# Conductance dip of the Coulomb blockade thermometer

A chain of $N$ equal tunnel junctions has a dip in its differential conductance around zero bias. This page derives the dip at high temperature, to second order in the ratio of charging energy to thermal energy. The first order gives the shape and the width used for thermometry. The second order gives the correction to the width.

## 1. Premises and notation

- $N\ge 2$ junctions in series connect $N-1$ metallic islands. Each junction has capacitance $C$ and tunnel resistance $R_T$. Capacitances to ground are zero.
- The ends are held at potentials $V$ and $0$ by an ideal source.
- All electrodes are normal metals with a continuous level spectrum, and the density of states and the tunnel matrix element are constant over the energies involved. Electrons have a Fermi distribution at temperature $T$ on every electrode.
- $R_T\gg h/e^2$, so that charge moves by single, independent tunnel events (orthodox theory).
- The islands are in a stationary state in which all moments of their charges are finite. Fixed background charges on the islands are arbitrary.

Here $e>0$, and a forward event moves a charge $+e$ from the $V$ side to the grounded side. We write $k$ for Boltzmann's constant and use

$$x=\frac{eV}{NkT},\qquad \kappa=\frac{e^2}{CkT},\qquad u=\frac{N-1}{N}\,\kappa .$$

The expansion is for $u\ll1$ at fixed $N$ and $x$. $O(\cdot)$ refers to this limit. Remainders in the current are taken to keep their order when differentiated with respect to $V$.

## 2. Energy released in one event

Let $v_j$ be the voltage across junction $j$ and $m_j$ the net number of forward events through it. The island between junctions $j$ and $j+1$ carries the charge $C(v_{j+1}-v_j)$. This charge equals $e(m_j-m_{j+1})$ plus a constant. Hence $Cv_j+em_j$ differs between junctions by constants alone. Together with $\sum_j v_j=V$ this gives

$$v_j=\frac VN-\frac eC\,(m_j-\bar m)+b_j,\qquad \bar m=\frac1N\sum_i m_i,\qquad \sum_j b_j=0,$$

where the constants $b_j$ hold the background charges.

A forward event through junction $j$ therefore lowers $v_j$ by $(e/C)(1-1/N)$ and raises each other voltage by $e/(CN)$. The stored energy $U=\tfrac C2\sum_i v_i^2$ changes by

$$\Delta U=-e\left(v_j-\frac VN\right)+\frac{N-1}{N}\frac{e^2}{2C}.$$

The charge supplied by the source is the change of $Cv_i+em_i$, which is the same for all $i$. Its average over $i$ is $e/N$, because $\sum_i v_i$ is fixed. The source thus does the work $eV/N$. The energy released to the electrons is the work minus $\Delta U$:

$$W_j^{+}=ev_j-\frac{N-1}{N}\frac{e^2}{2C},\qquad W_j^{-}=-ev_j-\frac{N-1}{N}\frac{e^2}{2C}.$$

The second expression, for a backward event, follows by reversing the sign of the transferred charge. With $y_j=ev_j/kT$, both read

$$\frac{W_j^\pm}{kT}=\pm y_j-\frac u2 .$$

## 3. Tunnel rates and two functions

By Fermi's golden rule, an electron at energy $zkT$ above its Fermi level goes to an empty state at $zkT+W$ above the Fermi level of the other electrode. With $f(z)=1/(e^z+1)$ and $w=W/kT$, the rate is

$$\Gamma=\frac{kT}{e^2R_T}\,\gamma(w),\qquad \gamma(w)=\int_{-\infty}^{\infty}f(z)\,[1-f(z+w)]\,dz .$$

The integrand equals $[f(z)-f(z+w)]/(1-e^{-w})$, and the integral of $f(z)-f(z+w)$ is $w$. Therefore

$$\gamma(w)=\frac{w}{1-e^{-w}}=\frac{w+c(w)}2,\qquad c(w)=w\coth\frac w2 .$$

The function $c$ is even, and $\gamma(w)-\gamma(-w)=w$. The latter makes $R_T$ the resistance of a junction held at a fixed voltage without charging energy.

**The function $g$.** Define $g=\gamma''=c''/2$. Differentiating $c$ gives

$$c'(x)=\frac{\sinh x-x}{\cosh x-1},\qquad c''(x)=\frac{x\sinh x-2(\cosh x-1)}{(\cosh x-1)^2}.$$

With $\cosh x-1=2\sinh^2(x/2)$, half of $c''$ is

$$g(x)=\frac{x\sinh x-4\sinh^2(x/2)}{8\sinh^4(x/2)} .$$

**Integral form.** Let $p=-f'=1/[4\cosh^2(z/2)]$. Two derivatives of the integral for $\gamma$ give $g(x)=\int p(z)\,p(z+x)\,dz$. Shift $z$ by $-x/2$ and use $2\cosh(a+b)\cosh(a-b)=\cosh2a+\cosh2b$ with $a=z/2$, $b=x/4$:

$$g(x)=\int_{-\infty}^{\infty}\frac{dz}{4\,[\cosh z+\cosh(x/2)]^2}.$$

So $g$ is positive, even, and decreases as $|x|$ grows.

**Small argument.** Insert $\cosh(x/2)=1+x^2/8+\dots$ and expand. The substitution $t=\tanh(z/2)$ gives

$$\int_{-\infty}^{\infty}\frac{dz}{(1+\cosh z)^2}=\frac23,\qquad \int_{-\infty}^{\infty}\frac{dz}{(1+\cosh z)^3}=\frac4{15},$$

and hence

$$g(x)=\frac16-\frac{x^2}{60}+O(x^4).$$

In particular $0<c''\le 1/3$. Since $c'$ is odd, rises, and tends to $1$ for $x\to\infty$, we also have $|c'|<1$.

## 4. Summing the current over the junctions

Write $r_j^\pm=\gamma(\pm y_j-u/2)$. From $\gamma(w)=[w+c(w)]/2$ and the evenness of $c$,

$$r_j^+-r_j^-=y_j-\rho(y_j),\qquad \rho(y)=\frac{c(y+u/2)-c(y-u/2)}2=\frac u2\,c'(y)+O(u^3),$$

$$r_j^++r_j^-=-\frac u2+\frac{c(y_j+u/2)+c(y_j-u/2)}2 .$$

There is no term of order $u^2$ in $\rho$, because a central difference is odd in its step. The remainder is uniform in $y$, because $c'''$ is bounded.

In the stationary state no charge accumulates on an island on average, so the mean current $I$ is the same through every junction. It can be replaced by its average over the junctions:

$$I=\frac{kT}{eR_T}\,\frac1N\sum_j\langle r_j^+-r_j^-\rangle .$$

Because $\sum_j v_j=V$ in every charge state, $\sum_j y_j=Nx$ without fluctuation. Therefore

$$I=\frac{kT}{eR_T}\left[x-\frac{u}{2N}\sum_j\langle c'(y_j)\rangle\right]+O(u^3). \tag{1}$$

The blockade correction already carries a factor $u$. To obtain $I$ to second order, we need the average of $c'$ to first order.

## 5. Voltage fluctuations

Let $\delta_j=y_j-x$ and $S=\sum_j\delta_j^2$. The sum $\sum_j\delta_j$ vanishes. By Section 2, a forward event through $j$ changes $\delta_j$ by $-\kappa(1-1/N)$ and each other $\delta_i$ by $\kappa/N$. Since $\kappa^2(1-1/N)=\kappa u$, forward and backward events change $S$ by

$$\Delta S=\mp2\kappa\,\delta_j+\kappa u .$$

In the stationary state $\langle S\rangle$ is constant. Weight the changes with the rates, sum over $j$ and divide by $\kappa$:

$$2\sum_j\langle\delta_j(r_j^+-r_j^-)\rangle=u\sum_j\langle r_j^++r_j^-\rangle . \tag{2}$$

**Left side.** We have $\sum_j\delta_jy_j=S$. In $\sum_j\delta_j\rho(y_j)$ we may subtract the constant $\rho(x)$ from each $\rho(y_j)$. Since $c''\le1/3$, the slope of $\rho$ is at most $u/6$, so this sum is at most $uS/6$ in magnitude.

**Right side.** From $c(y)\le2+|y|$ it follows that $r_j^++r_j^-\le2+|y_j|$. With $|\delta_j|\le(1+\delta_j^2)/2$,

$$\sum_j(r_j^++r_j^-)\le N\left(\frac52+|x|\right)+\frac S2 .$$

Equation (2) then gives $\langle S\rangle=O(u)$.

**Size of higher moments.** The same balance for $S^2$ uses $\Delta(S^2)=2S\,\Delta S+(\Delta S)^2$ and $(\Delta S)^2\le8\kappa^2\delta_j^2+2\kappa^2u^2$. After division by $\kappa$, the drift term is at least $4(1-u/6)\langle S^2\rangle$. The other terms are bounded by constants times $u\langle S\rangle$, $u\langle S^2\rangle$ and $u^3$, since $\delta_j^2\le S$ and $\kappa$ is of order $u$. Hence $\langle S^2\rangle=O(u^2)$. By the Cauchy–Schwarz inequality,

$$\sum_j\langle|\delta_j|^3\rangle\le\langle S^{3/2}\rangle\le\sqrt{\langle S\rangle\langle S^2\rangle}=O(u^{3/2}).$$

**Leading value.** To lowest order the sum on the right of (2) is $Nc(x)$: the term linear in $\delta_j$ cancels in the sum, and the quadratic term is $O(u)$. So

$$\langle S\rangle=\frac{uN}2\,c(x)+O(u^2). \tag{3}$$

At $V=0$, where $c(0)=2$, this becomes $\langle S\rangle=uN=(N-1)\kappa$. In terms of energy, $\tfrac C2\sum_j(v_j-V/N)^2$ then has the mean $(N-1)kT/2$, which is equipartition over $N-1$ island charges.

## 6. Current and conductance

Expand $c'(y_j)$ about $x$ and sum. The linear term vanishes, again because $\sum_j\delta_j=0$:

$$\frac1N\sum_j\langle c'(y_j)\rangle=c'(x)+\frac{c'''(x)}{2N}\langle S\rangle+O(u^{3/2}).$$

With (1) and (3),

$$I=\frac{kT}{eR_T}\left[x-\frac u2\,c'(x)-\frac{u^2}8\,c(x)\,c'''(x)\right]+O(u^{5/2}). \tag{4}$$

The conductance without charging energy is $G_T=1/(NR_T)$. Differentiate (4) using $dx/dV=e/(NkT)$, and insert $c''=2g$:

$$\boxed{\;\frac G{G_T}=1-u\,g(x)-u^2q(x)+O(u^{5/2}),\qquad q(x)=\frac14\,\frac{d}{dx}\left[c(x)\,g'(x)\right]\;}$$

The first-order dip has a profile $g$ that depends on bias and temperature through $eV/(NkT)$ alone. The capacitance sets its depth through $u$. The background charges $b_j$ have dropped out to the order shown.

### Direct check for two junctions

For $N=2$ there is one island. Its state is $s=n+s_0$, with integer $n=m_1-m_2$ and a background offset $s_0$, and $y_1=x-us$, $y_2=x+us$. The rates for $n\to n+1$ and $n\to n-1$ are $r_1^++r_2^-$ and $r_1^-+r_2^+$, in units of $kT/(e^2R_T)$. We solve the stationary master equation for these rates numerically with $|n|\le16$, for $u=$ 0.2, $x=$ 1.3 and $s_0=$ 0.3. The table lists the current deficit $x-eR_TI/(kT)$.

| Calculation | Deficit |
|---|---|
| master equation | 0.04024 |
| equation (4), first order | 0.04103 |
| equation (4), second order | 0.04022 |

The second-order term removes more than four fifths of the first-order error.

## 7. Depth and width

**Depth.** Let $\Delta G=G_T-G(V=0)$. Since $c(0)=2$, $g'(0)=0$ and $g''(0)=-1/30$, we have $q(0)=-1/60$ and

$$\frac{\Delta G}{G_T}=\frac u6-\frac{u^2}{60}+O(u^{5/2}).$$

**Width at first order.** Let $V_{1/2}$ be the full width of the dip at half of its depth. The dip is even in $V$, so $V_{1/2}=2x_h\,NkT/e$, where $x_h>0$ is the half-depth point. To lowest order $x_h=x_0$ with

$$g(x_0)=\frac1{12}.$$

There is one positive solution, because $g$ decreases from $1/6$ to zero. The numerical root is $x_0=$ 2.7196, and therefore

$$V_{1/2}\simeq 2x_0\,\frac{NkT}e,\qquad 2x_0= 5.439.$$

**Correction.** Put $x_h=x_0+ux_1$ into the half-depth condition

$$g(x_h)+u\,q(x_h)=\frac12\left[\frac16-\frac u{60}\right].$$

The terms of order $u$ give

$$g'(x_0)\,x_1+q(x_0)=-\frac1{120},\qquad x_1=-\frac{1/120+q(x_0)}{g'(x_0)} .$$

In the relative shift $ux_1/x_0$ we replace $u$ by $6\Delta G/G_T$, which is correct to this order:

$$\boxed{\;V_{1/2}=2x_0\,\frac{NkT}e\left[1+\beta\,\frac{\Delta G}{G_T}\right],\qquad \beta=\frac{6x_1}{x_0}= 0.392\;}$$

Since $\beta>0$, the charging energy widens the dip. The correction needs the measured relative depth but no separate value of $C$. Solving for the temperature,

$$T=\frac{eV_{1/2}}{2x_0Nk}\left[1+\beta\,\frac{\Delta G}{G_T}\right]^{-1}.$$

## 8. Illustration: an array of 100 junctions at 30 K

Take a model sensor with aluminium islands, $N=$ 100 junctions and $T=$ 30 K. The premises of Section 1 are assumed to hold for it, including normal-state electrodes. The junctions are small, with an assumed capacitance $C=$ 0.5 fF each.

How does the conductance dip of this array change with temperature? The plot shows $G/G_T$ to second order in $u$ against the voltage across the array at three temperatures, with $N=$ 100 and $C=$ 0.5 fF held fixed. As the temperature rises, the dip becomes wider and shallower.

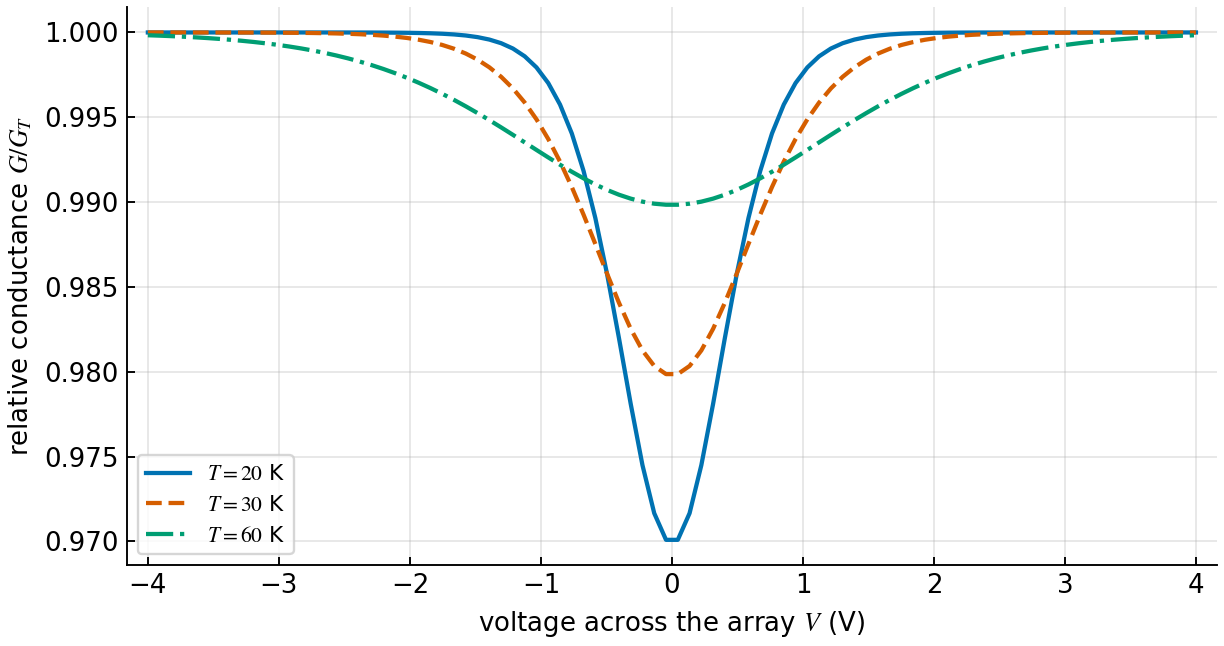

1. **Expansion parameter.** $\kappa=e^2/(CkT)=$ 0.1239, and $u=(N-1)\kappa/N=$ 0.1227.
2. **Depth.** $\Delta G/G_T=u/6-u^2/60=$ 2.02 %.
3. **Width at first order.** The thermal voltage is $kT/e=$ 2.585 mV. Hence $2x_0NkT/e=$ 1.406 V.
4. **Corrected width.** The factor is $1+\beta\,\Delta G/G_T=$ 1.0079, which gives $V_{1/2}=$ 1.417 V across the array, or 14.17 mV per junction.
5. **Reading the temperature.** If this corrected width is converted with the first-order formula, the result is 30.24 K. This is 0.24 K above the temperature of the model. Division by the factor of step 4 restores 30 K.